# Choosing a fifth slab

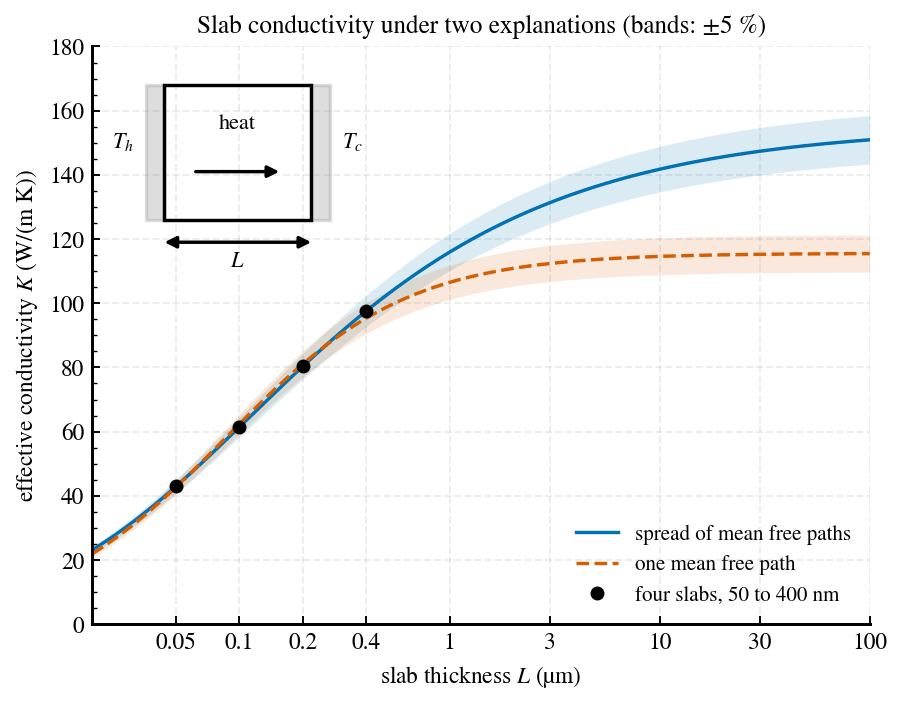

The curves come from an approximate model of heat carried by phonons through a silicon-like slab. The black points were calculated with the spread of mean free paths; the single-path curve was fitted to them.

**Task.** You can add one slab: 0.02, 1, 3 or 30 µm thick. Its conductivity will be measured to ±5 %, the width of the bands. Taking both curves as fixed, order the four by how well they separate the explanations. Which is the thinnest that is sure to decide?

**Line of reasoning**

1. Compare the gap between the curves with the width of the bands. The order, from worst to best, is 0.02, 1, 3, 30 µm.
2. Look for white space between the bands. At 1 µm they still overlap; at 3 µm they don't. Choose 3 µm.
3. Physics explains the split. With one mean free path, the walls stop mattering for all phonons together, and the curve flattens. With a spread, the long-path phonons are still held back by the walls, so thickening the slab keeps helping.
4. Before measuring, read off the edges of the white gap at 3 µm. A result above it favours the spread, one below it the single path. A result inside it fits neither curve.